## Problem

A model germanium film is held at 400 °C. At $t=0$ it contains uniform concentrations of vacancies, $V_0=$ 5 × 10¹⁸ cm$^{-3}$, and self-interstitials, $I_0=$ 10¹⁸ cm$^{-3}$. The defects change in number through pair recombination alone:

$$\frac{dI}{dt}=\frac{dV}{dt}=-kIV .$$

Recombination is diffusion-limited, without long-range forces, and $k$ takes its steady-state value from $t=0$. A pair annihilates at the capture radius $a$. The relative diffusivity of the pair is $D=D_0e^{-E/k_BT}$. The assumed model parameters are $a=$ 0.5 nm, $D_0=$ 10⁻³ cm$^2$/s and $E=$ 0.6 eV.

1. Find $k$.
2. Derive $I(t)$ and its final decay rate.
3. Find the time $t_f$ at which $I$ has fallen to $I_f=$ 10¹⁵ cm$^{-3}$, and the vacancy concentration then left.
4. Find the corresponding time $t_b$ for a balanced film with $V_0=I_0$, at the same $I_0$ and $k$.

## Solution

**1. Rate constant.** Around one defect, the steady partner concentration that vanishes at $r=a$ and tends to $c_\infty$ far away is $c(r)=c_\infty(1-a/r)$. The inward flow is

$$4\pi a^2D\,c'(a)=4\pi aD\,c_\infty ,\qquad\text{so}\qquad k=4\pi aD .$$

With $T=$ (400 + 273.15) K $=$ 673.15 K, $k_BT=$ 0.0580 eV. Hence $D=$ 3.22 × 10⁻⁸ cm$^2$/s and

$k=$ 2.02 × 10⁻¹⁴ cm$^3$/s.

**2. Interstitial decay.** Subtracting the two rate equations gives $d(V-I)/dt=0$. The excess $\Delta=V-I=V_0-I_0>0$ is therefore conserved. Then

$$\frac{d}{dt}\ln\frac{V}{I}=-kI+kV=k\Delta
\quad\Rightarrow\quad
\frac{V}{I}=\frac{V_0}{I_0}e^{k\Delta t}.$$

Inserting $V=I+\Delta$ and solving for $I$ gives

$$\boxed{I(t)=\frac{\Delta I_0}{V_0e^{k\Delta t}-I_0}}$$

For $k\Delta t\gg1$ this becomes

$$I(t)\simeq\frac{\Delta I_0}{V_0}e^{-k\Delta t}.$$

The final decay is exponential at the rate $k\Delta$. The instantaneous rate, $-d\ln I/dt=kV$, falls from $kV_0$ to this value.

Here $\Delta=$ 4.00 × 10¹⁸ cm$^{-3}$, so

$k\Delta=$ 8.09 × 10⁴ s$^{-1}$, with time constant $1/(k\Delta)=$ 12.4 µs.

**3. Time to the target.** Setting $I=I_f$ and $V=I_f+\Delta$ in the ratio $V/I$ gives

$$t_f=\frac{1}{k\Delta}\ln\frac{I_0(I_f+\Delta)}{V_0I_f}.$$

The logarithm equals 6.68, so

$t_f=$ (12.4 µs) × 6.68 $=$ 82.6 µs.

The vacancies left are $V_f=\Delta+I_f=$ 4.001 × 10¹⁸ cm$^{-3}$.

**4. Balanced film.** With $\Delta=0$, $V=I$ and $dI/dt=-kI^2$. Integration gives

$$\frac1I=\frac1{I_0}+kt,\qquad t_b=\frac1k\left(\frac1{I_f}-\frac1{I_0}\right).$$

Thus $t_b=$ 49.4 ms. In this model the vacancy excess shortens the time to the target by a factor $t_b/t_f=$ 598: it replaces the algebraic decay of the balanced film by an exponential one.

The plot below shows $I(t)$ for both films at 400 °C, with $I_0=$ 10¹⁸ cm$^{-3}$ in each and $V_0=$ 5 × 10¹⁸ cm$^{-3}$ in the film with excess vacancies. On the logarithmic concentration scale the curve for the vacancy excess soon becomes a straight line, the exponential decay, and reaches $I_f$ at $t_f$. The balanced film still holds 3.74 × 10¹⁷ cm$^{-3}$ of interstitials at that time.

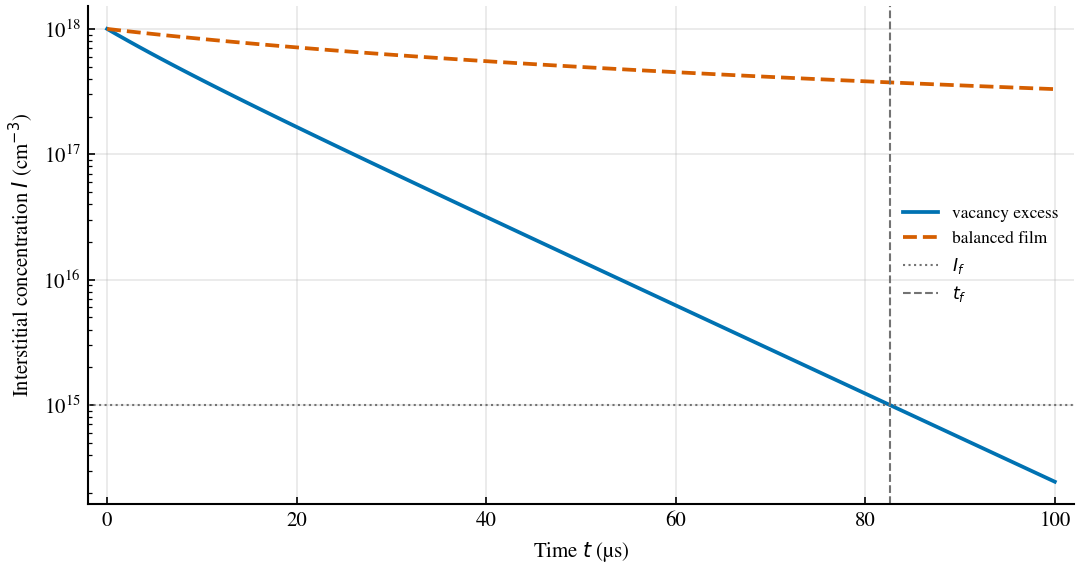

